# The Murnaghan equation, with its energy and enthalpy

Dear colleague,

A total-energy curve $E(V)$ for a crystal with the zinc-blende structure of GaAs contains its pressure, its bulk modulus and its enthalpy. One further premise, a bulk modulus linear in pressure, fixes all of them through four parameters. I derive the formulas twice: first from the pressure side, then from the energy curve itself.

## Conventions and result

Pressure $P$ is hydrostatic and positive in compression. $V$, $E$ and $H$ refer to one formula unit. The lattice is static, without thermal or zero-point motion, so that

$$P=-\frac{dE}{dV},\qquad K=-V\frac{dP}{dV},\qquad H=E+PV .$$

The subscript 0 denotes the state at $P=0$, with volume $V_0$, energy $E_0$ and bulk modulus $K_0$. The constant $K_0'$ is $dK/dP$. The premise is

$$K=K_0+K_0'P, \tag{1}$$

with $K_0>0$, $K_0'>0$, $K_0'\neq1$ and $K_0+K_0'P>0$. The results are

$$P(V)=\frac{K_0}{K_0'}\left[\left(\frac{V_0}{V}\right)^{K_0'}-1\right], \tag{2}$$

$$E(V)=E_0+\frac{K_0V}{K_0'}\left[\frac{(V_0/V)^{K_0'}}{K_0'-1}+1\right]-\frac{K_0V_0}{K_0'-1}, \tag{3}$$

$$H(P)=E_0+\frac{K_0V_0}{K_0'-1}\left[\left(1+\frac{K_0'P}{K_0}\right)^{1-1/K_0'}-1\right]. \tag{4}$$

For an isotherm at finite temperature, replace $E$ by the Helmholtz energy $F$ and $H$ by the Gibbs energy $G=F+PV$. At fixed temperature $P=-(\partial F/\partial V)_T$, so the same algebra applies with the isothermal bulk modulus and with parameters belonging to that temperature.

## First derivation: from pressure to enthalpy to energy

Here pressure is the independent variable. The definition of $K$ and premise (1) give

$$\frac{dV}{V}=-\frac{dP}{K_0+K_0'P}.$$

I integrate from the state $(P=0,\,V=V_0)$ to the state $(P,V)$:

$$\ln\frac{V}{V_0}=-\frac{1}{K_0'}\ln\left(1+\frac{K_0'P}{K_0}\right).$$

With the abbreviation $u=1+K_0'P/K_0$, this is

$$V(P)=V_0\,u^{-1/K_0'} . \tag{5}$$

Raising (5) to the power $-K_0'$ gives $u=(V_0/V)^{K_0'}$, and solving for $P$ gives (2).

For the enthalpy, $dE=-P\,dV$ implies

$$dH=dE+P\,dV+V\,dP=V\,dP .$$

At zero pressure $H=E_0$. Integration of (5), with $q$ as the running pressure, therefore yields

$$H(P)=E_0+V_0\int_0^P\left(1+\frac{K_0'q}{K_0}\right)^{-1/K_0'}dq .$$

The substitution $t=1+K_0'q/K_0$ has $dq=(K_0/K_0')\,dt$, so

$$H(P)=E_0+\frac{K_0V_0}{K_0'}\,\frac{u^{1-1/K_0'}-1}{1-1/K_0'} .$$

Since $K_0'(1-1/K_0')=K_0'-1$, this is (4).

The energy follows by subtraction, $E=H-PV$. From (5), $V_0u^{1-1/K_0'}=Vu$, and from the definition of $u$, $P=(K_0/K_0')(u-1)$. Hence

$$E=E_0+\frac{K_0(Vu-V_0)}{K_0'-1}-\frac{K_0V}{K_0'}(u-1).$$

The two terms in $Vu$ combine through

$$\frac{1}{K_0'-1}-\frac{1}{K_0'}=\frac{1}{K_0'(K_0'-1)} .$$

Inserting $u=(V_0/V)^{K_0'}$ then gives (3).

## Second derivation: from the energy curve to pressure and enthalpy

Now volume is the independent variable, and the unknown is the curve $E(V)$. Primes on $E$ denote derivatives with respect to $V$. The definitions become $P=-E'$ and $K=VE''$. Premise (1) turns into a linear differential equation for the energy:

$$VE''+K_0'E'=K_0 . \tag{6}$$

A particular solution linear in $V$, $E=cV$, requires $c=K_0/K_0'$. For the homogeneous equation I try $E=V^m$, which gives

$$m(m-1)+K_0'm=0,\qquad m=0\ \text{ or }\ m=1-K_0' .$$

The two exponents differ because $K_0'\neq1$. The general solution is therefore

$$E(V)=A+B\,V^{1-K_0'}+\frac{K_0V}{K_0'} .$$

Two conditions at equilibrium fix the constants. Zero pressure means $E'(V_0)=0$, so

$$B=\frac{K_0V_0^{K_0'}}{K_0'(K_0'-1)} .$$

The condition $E(V_0)=E_0$ then gives

$$A=E_0-\frac{K_0V_0}{K_0'}\left(\frac{1}{K_0'-1}+1\right)=E_0-\frac{K_0V_0}{K_0'-1} .$$

With these constants the general solution is (3). Its negative slope is

$$-E'(V)=(K_0'-1)B\,V^{-K_0'}-\frac{K_0}{K_0'}=\frac{K_0}{K_0'}\left[\left(\frac{V_0}{V}\right)^{K_0'}-1\right],$$

which is (2).

For the enthalpy I use a minimum principle. At fixed $P$ the equilibrium volume minimises $E(V)+PV$, and the minimum value is $H$:

$$H(P)=\min_V\,[E(V)+PV] . \tag{7}$$

The second derivative of the bracket is

$$E''(V)=\frac{K_0}{V}\left(\frac{V_0}{V}\right)^{K_0'}>0 ,$$

so the bracket is strictly convex and a stationary point is its unique minimum. The condition $E'(V)+P=0$ gives $(V_0/V)^{K_0'}=u$, with $u=1+K_0'P/K_0>0$ as before. At this volume,

$$B\,V^{1-K_0'}=\frac{K_0Vu}{K_0'(K_0'-1)},\qquad \left(\frac{K_0}{K_0'}+P\right)V=\frac{K_0Vu}{K_0'} .$$

Their sum is $K_0Vu/(K_0'-1)$. Adding $A$ and using $V=V_0u^{-1/K_0'}$ gives

$$H(P)=E_0-\frac{K_0V_0}{K_0'-1}+\frac{K_0V_0}{K_0'-1}\,u^{1-1/K_0'},$$

which is (4).

## Reading the parameters from your curve

At the minimum of a smooth energy curve, $K=VE''$ gives

$$K_0=V_0E''(V_0).$$

Dividing $dK/dV=E''+VE'''$ by $dP/dV=-E''$ gives the pressure derivative there:

$$K_0'=-1-\frac{V_0E'''(V_0)}{E''(V_0)} . \tag{8}$$

These two relations use the definitions of $P$ and $K$, without premise (1). Equation (8) has a consequence for fitting: a parabola in $V$ has $E'''=0$ and therefore implies $K_0'=-1$, a bulk modulus that initially falls under compression. A positive $K_0'$ requires a negative third derivative.

With $s=(V-V_0)/V_0$, the expansion of the energy is

$$E=E_0+K_0V_0\left[\frac{s^2}{2}-\frac{(K_0'+1)s^3}{6}+O(s^4)\right].$$

The even terms cancel when you compare equal compression and expansion. For $s>0$,

$$E\big(V_0(1-s)\big)-E\big(V_0(1+s)\big)=\frac{K_0V_0(K_0'+1)}{3}s^3+O(s^5). \tag{9}$$

The curvature of your data thus sets $K_0$, and the asymmetry about the minimum sets $K_0'$.

## A model curve in numbers

Take a model zinc-blende semiconductor with assumed parameters $V_0=$ 45 Å$^3$ per formula unit, $K_0=$ 75 GPa and $K_0'=$ 4.5. The numbers below belong to this model. Equations (1) to (4) give:

| $V/V_0$ | $P$ (GPa) | $K$ (GPa) | $E-E_0$ (meV) | $H-E_0$ (eV) |
|---|---|---|---|---|
| 1.02 | −1.42 | 68.6 | 4.06 | −0.403 |
| 0.98 | 1.59 | 82.1 | 4.37 | 0.441 |
| 0.95 | 4.33 | 94.5 | 29.0 | 1.18 |
| 0.90 | 10.1 | 120 | 128 | 2.68 |

The first row is an expanded crystal under tension. Its pressure is negative, and so is its $H-E_0$, although its energy lies above $E_0$: the term $PV$ outweighs the stored energy.

The energy $E-E_0$ per formula unit is plotted against $V/V_0$ for the model with $V_0=$ 45 Å$^3$, $K_0=$ 75 GPa and $K_0'=$ 4.5, together with the parabola that has the same curvature at $V_0$. The two curves merge at the minimum; away from it, the Murnaghan curve rises above the parabola in compression and falls below it in expansion.

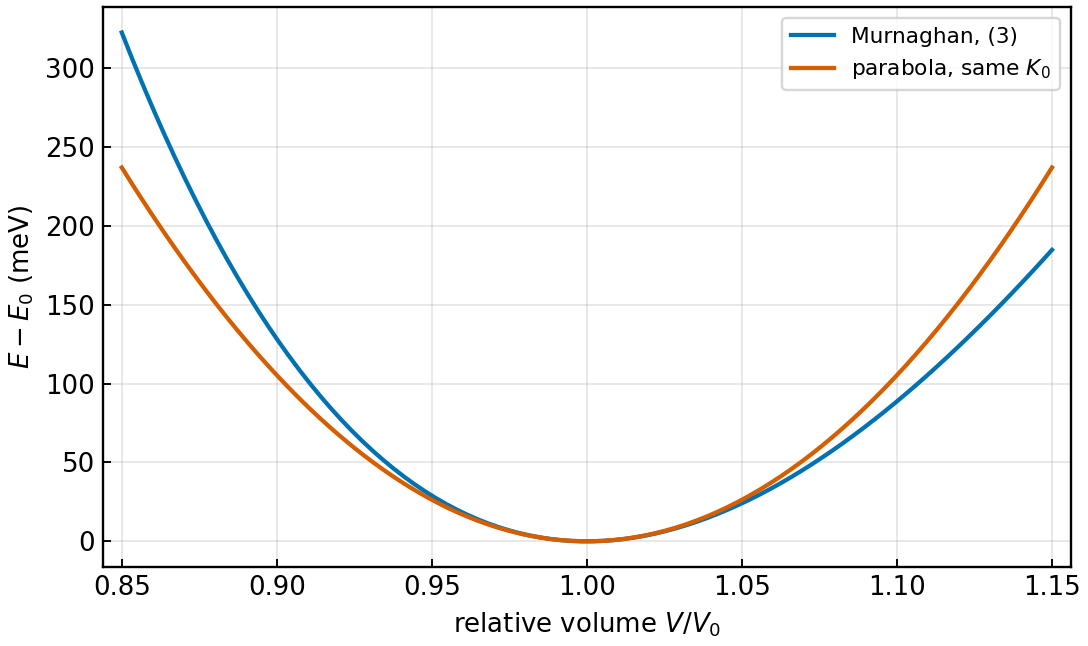

The first two rows show the asymmetry. At $s=$ 0.02 the compressed crystal lies 0.309 meV above the expanded one. The cubic term in (9) gives 0.309 meV.

If you set the pressure instead, (5) gives the volume. At $P=$ 5 GPa the model has $V/V_0=$ 0.9434, and the enthalpy divides as follows:

- stored energy, $E-E_0=$ 0.0376 eV;
- pressure term, $PV=$ 1.3248 eV;
- total, $H-E_0=$ 1.3624 eV.

A cell held at $V_0$ would have $E+PV_0-E_0=$ 1.4043 eV. The relaxed cell lies lower, as (7) requires, because $V_0$ is one of the trial volumes in the minimisation.

## What each route assumes

**Shared premises.** Both routes take the crystal to remain in one phase under hydrostatic pressure, with its energy a smooth function of volume. Both take (1) to hold over the whole interval between zero pressure and the state considered, with the signs and exclusions stated there.

**The first route** assumes that volume is a differentiable function of pressure and that $K_0+K_0'P$ stays positive along the path, so that the division and the logarithm are defined. It obtains $H$ from $dH=V\,dP$ and the single energy value $E_0$ at zero pressure. The energy curve is an output, obtained by subtracting $PV$.

**The second route** assumes that $E(V)$ is twice differentiable and satisfies (6) on the volume interval considered. It needs two data at $V_0$: the energy $E_0$ and the vanishing slope. For the enthalpy it assumes that equilibrium at fixed pressure minimises $E+PV$. The convexity that makes this minimum unique is derived from the solution. The pressure is an output, obtained by differentiation.

For your work, equation (2) can be fitted to pairs $(P,V)$ and equation (3) to pairs $(V,E)$. If both sets come from the same curve $E(V)$ and (1) holds, they have the same $V_0$, $K_0$ and $K_0'$; the energies add the constant $E_0$.